## Extraction efficiency of an excimer amplifier with background absorption

An amplifier turns stored excitation into light when stimulated emission removes excited molecules before they decay in other ways, which calls for a high intensity. If the medium also contains an absorber that does not saturate, the absorbed power keeps growing in proportion to the intensity, while the stimulated power cannot exceed what the pump supplies. We derive the intensity that best balances the two losses, the efficiency reached there, and the resulting limit for an amplifier of finite length.

### Premises

1. **Pumping and decay.** Excimer molecules are formed in the upper laser level at a uniform rate $R$ per unit volume, independent of the light intensity. Without laser light they decay with a constant lifetime $\tau$, which includes spontaneous emission and collisional quenching.
2. **Empty lower level.** The lower level dissociates so quickly that its population is set to zero. The inversion is then the upper-level density $N$.
3. **Homogeneous line.** Every excited molecule has the same stimulated-emission cross section $\sigma$ at the photon energy $h\nu$.
4. **Nonsaturable absorption.** The medium has a uniform absorption coefficient $a>0$ that does not depend on the intensity. Absorbed power is not returned to the upper level.
5. **Steady plane wave.** A single beam of constant cross section and intensity $I(z)$ travels along $+z$, and both $I$ and $N$ are independent of time. Amplified spontaneous emission is left out of the model.

Gain and absorption coefficients refer to intensity, not to field amplitude. All results below hold under these premises.

### Saturated gain and available power

The photon flux is $I/h\nu$, so stimulated emission removes $\sigma NI/h\nu$ molecules per unit volume and time. In the steady state, formation balances removal:

$$
R=\frac{N}{\tau}+\frac{\sigma N I}{h\nu}. \tag{1}
$$

Solving for $N$ and multiplying by $\sigma$ gives the gain coefficient $g=\sigma N$:

$$
g=\frac{g_0}{1+I/I_s},\qquad g_0=\sigma R\tau,\qquad I_s=\frac{h\nu}{\sigma\tau}. \tag{2}
$$

Here $g_0$ is the small-signal gain coefficient. The saturation intensity $I_s$ is the intensity at which the two removal terms in Eq. (1) are equal and the gain has fallen to $g_0/2$.

The stimulated power per unit volume is $gI$. By Eq. (2) it rises monotonically with $I$ and approaches

$$
P_{\mathrm{av}}=\lim_{I\to\infty}gI=g_0I_s=Rh\nu. \tag{3}
$$

We call this the available power density. It corresponds to one laser photon for each excimer formed. Efficiencies in this section are referred to $P_{\mathrm{av}}$, so they do not include the efficiency with which the pump forms excimers.

### Local extraction efficiency

In a slice of thickness $dz$ the beam gains $gI\,dz$ and loses $aI\,dz$ per unit area. Hence

$$
\frac{dI}{dz}=\left(\frac{g_0}{1+I/I_s}-a\right)I. \tag{4}
$$

The derivative $dI/dz$ is the net power added to the beam per unit volume, and its ratio to $P_{\mathrm{av}}$ is the local extraction efficiency $\eta$. With the dimensionless variables

$$
x=\frac{I}{I_s},\qquad \gamma=\frac{g_0}{a},
$$

Eqs. (3) and (4) give

$$
\eta(x)=\frac{1}{g_0I_s}\frac{dI}{dz}=\frac{x}{1+x}-\frac{x}{\gamma}=\frac{x\,(\gamma-1-x)}{\gamma\,(1+x)}. \tag{5}
$$

The fraction of excimers lost by spontaneous emission and quenching is $N/(R\tau)=1/(1+x)$. The fraction of the available power that is emitted into the beam and then absorbed is $aI/(g_0I_s)=x/\gamma$. Together with Eq. (5) these account for all of the available power:

$$
\eta+\frac{1}{1+x}+\frac{x}{\gamma}=1. \tag{6}
$$

If $\gamma\le 1$, the last form in Eq. (5) is negative for every $x>0$, and no power can be extracted. We therefore require $\gamma>1$ from here on. The efficiency is then positive for $0<x<\gamma-1$ and vanishes at both ends of this interval. At the upper end,

$$
I_{\mathrm{lim}}=I_s(\gamma-1), \tag{7}
$$

the saturated gain equals the absorption. A beam more intense than $I_{\mathrm{lim}}$ is attenuated.

### The maximum

Differentiating Eq. (5) twice gives

$$
\frac{d\eta}{dx}=\frac{1}{(1+x)^2}-\frac{1}{\gamma},\qquad \frac{d^2\eta}{dx^2}=-\frac{2}{(1+x)^3}.
$$

The second derivative is negative for all $x\ge0$, so a stationary point is the global maximum. The first derivative vanishes at $(1+x)^2=\gamma$, whose positive solution is $x_*=\sqrt\gamma-1$. Substitution in Eq. (5) yields

$$
\eta(x_*)=\frac{\sqrt\gamma-1}{\sqrt\gamma}-\frac{\sqrt\gamma-1}{\gamma}=1-\frac{2}{\sqrt\gamma}+\frac1\gamma .
$$

The right side is a perfect square. In the original variables, for $g_0>a$,

$$
\boxed{\;\eta_{\max}=\left(1-\sqrt{\frac{a}{g_0}}\right)^{2}\quad\text{at}\quad I_*=I_s\left(\sqrt{\frac{g_0}{a}}-1\right)\;} \tag{8}
$$

The limit depends on the ratio $g_0/a$ alone, while $I_s$ sets the intensity needed to reach it. Subtracting Eq. (5) from Eq. (8) gives the penalty for working at another intensity:

$$
\eta_{\max}-\eta(x)=\frac{1}{1+x}+\frac{1+x}{\gamma}-\frac{2}{\sqrt\gamma}=\frac{(x-x_*)^2}{\gamma\,(1+x)}. \tag{9}
$$

At the optimum the saturated gain is $g_0/\sqrt\gamma=\sqrt{g_0a}$, the geometric mean of the small-signal gain and the absorption. The two loss fractions in Eq. (6) become

$$
f_{\mathrm{decay}}=\frac{1}{\sqrt\gamma},\qquad f_{\mathrm{abs}}=\frac{1}{\sqrt\gamma}-\frac1\gamma. \tag{10}
$$

Thus more power is lost to decay than to absorption. The absorber removes photons directly, and it also holds the best intensity down to a level at which the fraction $1/\sqrt\gamma$ of the excimers decays without stimulated emission.

### An amplifier of finite length

Let the medium fill $0\le z\le L$, with input $x_1=I(0)/I_s$ in the range $0<x_1<\gamma-1$ and output $x_2=I(L)/I_s$. The available power per unit beam area is $g_0I_sL$. By Eq. (5), $dx/dz=g_0\eta(x)$, so the overall extraction efficiency is

$$
\eta_{\mathrm{ext}}=\frac{x_2-x_1}{g_0L}=\frac1L\int_0^L\eta\big(x(z)\big)\,dz. \tag{11}
$$

This is the mean of the local efficiency along the amplifier. Since $x$ increases strictly with $z$, it equals $x_*$ in at most one plane, and Eq. (9) is positive everywhere else. It follows that $\eta_{\mathrm{ext}}<\eta_{\max}$ for every $L>0$. The limit is approached as $L\to0$ with $x_1=x_*$.

To find the output, separate the variables:

$$
g_0L=\int_{x_1}^{x_2}\frac{dx}{\eta(x)},\qquad \frac{1}{\eta(x)}=\frac{\gamma}{\gamma-1}\left(\frac1x+\frac{\gamma}{\gamma-1-x}\right). \tag{12}
$$

Each partial fraction integrates to a logarithm. Using $g_0(\gamma-1)/\gamma=g_0-a$, we obtain

$$
(g_0-a)L=\ln\frac{x_2}{x_1}+\gamma\ln\frac{\gamma-1-x_1}{\gamma-1-x_2}. \tag{13}
$$

The right side increases monotonically from zero at $x_2=x_1$ and diverges as $x_2\to\gamma-1$. Each length therefore gives one output, which lies below $I_{\mathrm{lim}}$. Equation (11) then implies $\eta_{\mathrm{ext}}<(\gamma-1)/(g_0L)$, so the efficiency tends to zero as the amplifier is made arbitrarily long.

### The best input for a given length

Differentiating the integral in Eq. (12) with respect to $x_1$ at fixed $g_0L$ gives $dx_2/dx_1=\eta(x_2)/\eta(x_1)$. From Eq. (11),

$$
\frac{d\eta_{\mathrm{ext}}}{dx_1}=\frac{\eta(x_2)-\eta(x_1)}{g_0L\,\eta(x_1)},
$$

and from Eq. (5) the numerator is

$$
\eta(x_2)-\eta(x_1)=(x_2-x_1)\left[\frac{1}{(1+x_1)(1+x_2)}-\frac1\gamma\right].
$$

Because $x_2>x_1$ and $\eta(x_1)>0$, the derivative has the sign of the square bracket. As $x_1$ runs from $0$ to $\gamma-1$, so does $x_2$, and the product $(1+x_1)(1+x_2)$ rises monotonically from $1$ to $\gamma^2$. The bracket therefore changes sign once, from positive to negative, and the overall efficiency is greatest when

$$
(1+x_1)(1+x_2)=\gamma. \tag{14}
$$

The local efficiency is then the same at the entrance and the exit, and the beam passes through $I_*$ inside the amplifier. Equation (14) also gives $\gamma-1-x_1=(1+x_1)x_2$ and $\gamma-1-x_2=(1+x_2)x_1$, which reduce Eq. (13) to

$$
(g_0-a)L=(\gamma+1)\ln\frac{x_2}{x_1}-\gamma\ln\frac{1+x_2}{1+x_1},\qquad x_2=\frac{\gamma}{1+x_1}-1. \tag{15}
$$

This is a single equation for the best input, to be solved in the interval $0<x_1<x_*$.

### Numerical illustration: an electron-beam-pumped KrF amplifier

Consider a model of an electron-beam-pumped KrF amplifier that obeys the five premises, with $g_0/a$ = 8. Equation (8) gives $I_*/I_s$ = 1.83 and $\eta_{\max}$ = 41.8 %. By Eq. (10), 35.4 % of the available power is then lost to spontaneous emission and quenching, and 22.9 % to background absorption.

To set the scales, assume a small-signal gain $g_0$ = 0.04 cm⁻¹, a saturation intensity $I_s$ = 2 MW/cm² and a length $L$ = 100 cm. These are round model parameters, and the values that follow belong to the model. The absorption coefficient is 0.0050 cm⁻¹ and the available power density is 80 kW/cm³. At most 33.4 kW/cm³ of this can be added to the beam, at $I_*$ = 3.66 MW/cm². The net gain vanishes at $I_{\mathrm{lim}}$ = 14 MW/cm².

The table compares the best input, from Eq. (15), with an assumed weak input of 0.2 MW/cm², whose output follows from Eq. (13).

| Case | Input (MW/cm²) | Output (MW/cm²) | Stage gain $x_2/x_1$ | $\eta_{\mathrm{ext}}$ (%) |
|---|---|---|---|---|
| Best input | 2.26 | 5.52 | 2.45 | 40.8 |
| Weak input | 0.200 | 2.07 | 10.3 | 23.4 |

With the best input the intensity passes through $I_*$, and the overall efficiency falls short of the local limit by 1.0 percentage points. The weak input gives the larger stage gain, but its intensity stays below $I_*$ over the whole length, and it extracts less power. No choice of input or length raises the extraction efficiency of this medium above 41.8 %.

The extraction efficiency $\eta_{\mathrm{ext}}$ is plotted against the input intensity for lengths of 100 cm and 300 cm, together with the local efficiency of Eq. (5), at fixed $g_0/a$ = 8, $g_0$ = 0.04 cm⁻¹ and $I_s$ = 2 MW/cm². Only the local curve, which is the limit $L\to0$, reaches $\eta_{\max}$, and it does so at $I_*$. A longer amplifier makes better use of a weak input, but its maximum is lower and lies at a smaller input intensity.

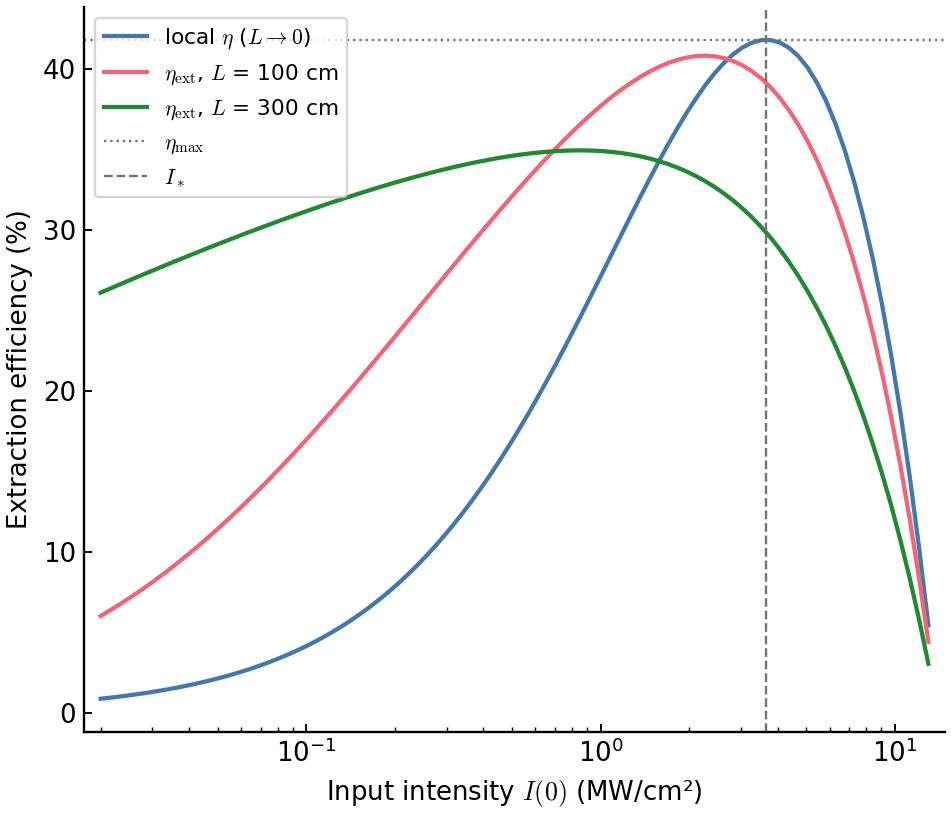

